Worked problem: fluoride thickness and recession of an alumina dome

Problem

The inner face of a sintered alumina dome, of area A = 0.25 m², reacts with fluorine:

Al₂O₃ + 3 F₂ → 2 AlF₃ + (3/2) O₂

The dome gains Δm = 0.20 g. The atomic masses are 26.98 amu for Al, 16.00 amu for O and 19.00 amu for F. Use a model with assumed densities ρ_s = 4.0 g/cm³ for the oxide and ρ_f = 3.1 g/cm³ for the fluoride; the results belong to this model. Its premises are:

1. Both solids are pore-free, and the layer is flat and uniform with a sharp interface.
2. The substrate fixes the layer's area, so the whole volume change goes into thickness.
3. The converted aluminium stays as AlF₃, the released oxygen leaves as gas, and nothing else changes the mass.

Find (a) the Pilling–Bedworth ratio R, (b) the layer thickness h, the recession d of the oxide and the displacement of the free surface, and (c) h and d for the same Δm if a fraction f = 0.80 of the fluoride stays and the rest is removed uniformly.

Solution

(a) Let ξ be the amount of oxide converted per area, each formula unit giving n = 2 units of fluoride. With molar masses M and molar volumes V = M/ρ, premises 1 and 2 give

d = ξV_s and h = nξV_f.

R is the volume of fluoride formed per volume of solid consumed, and here also the thickness ratio:

R = h/d = nV_f/V_s = nM_f ρ_s/(M_s ρ_f).

The atomic masses give M_s = 101.96 g/mol and M_f = 83.98 g/mol. Dividing by the densities and inserting the molar volumes,

R = 2 × (27.09 cm³/mol)/(25.49 cm³/mol) = 2.13.

(b) By premise 3, the areal mass gain is the fluoride formed minus the oxide consumed:

w = Δm/A = ρ_f h − ρ_s d.

Substituting h = Rd and solving,

d = w/(Rρ_f − ρ_s) and h = Rw/(Rρ_f − ρ_s).

Here w = 8.00 × 10⁻⁵ g/cm² and Rρ_f = 6.59 g/cm³, so

d = (8.00 × 10⁻⁵ g/cm²)/(2.59 g/cm³) = 3.09 × 10⁻⁵ cm = 309 nm,

h = Rd = 657 nm.

The interface lies a depth d below the original surface. The free surface therefore advances into the chamber by

h − d = (R − 1)d = 348 nm.

(c) With partial removal replacing the full retention of premise 3, the remaining thickness is h = fRd. The balance w = ρ_f h − ρ_s d still holds, giving

d = w/(fRρ_f − ρ_s) = (8.00 × 10⁻⁵ g/cm²)/(1.27 g/cm³) = 629 nm,

h = fRd = 1070 nm.

The same mass gain now corresponds to 2.04 times the recession found in (b). The gain w = (fRρ_f − ρ_s)d vanishes at

f₀ = ρ_s/(Rρ_f) = M_s/(nM_f) = 0.607,

whatever the recession, and becomes a loss for smaller f. Converting a weighing into a recession thus requires the retained fraction.

The mass balance of (c) gives the recession d and the thickness h plotted against f, for the fixed gain Δm = 0.20 g on A = 0.25 m² and the assumed densities. Both are smallest at full retention, f = 1, where they take the values of (b), d = 309 nm and h = 657 nm. They grow without bound as f falls toward f₀ = 0.607, just beyond the left edge of the plot, where the retained fluoride only makes up for the mass of the oxide consumed.

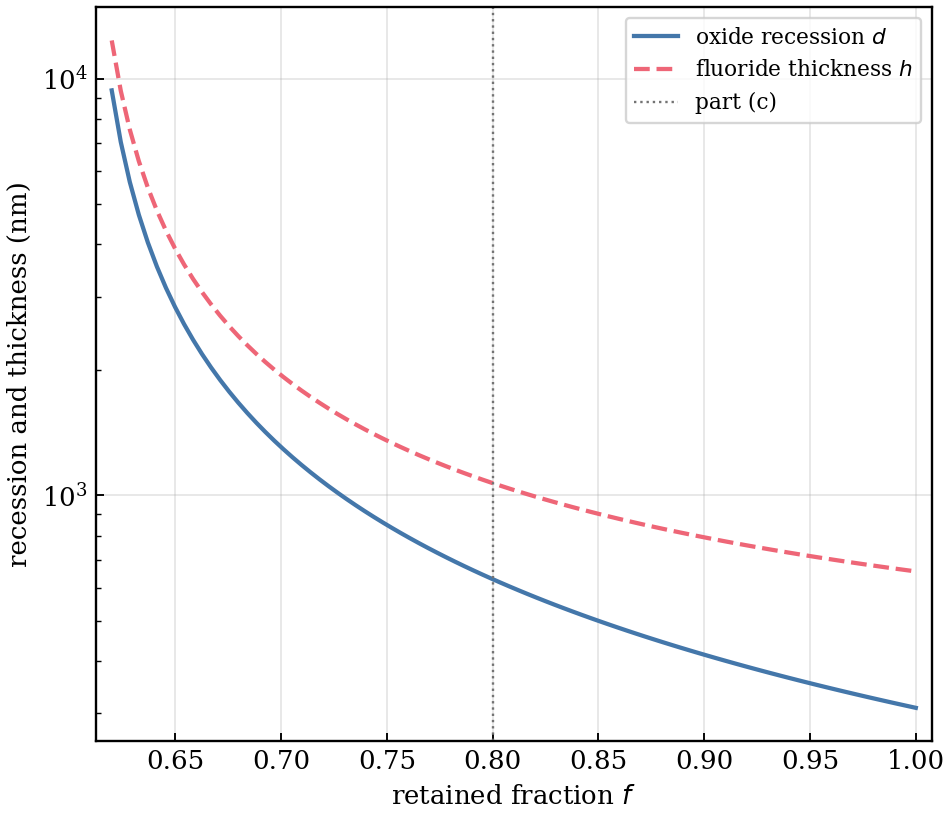

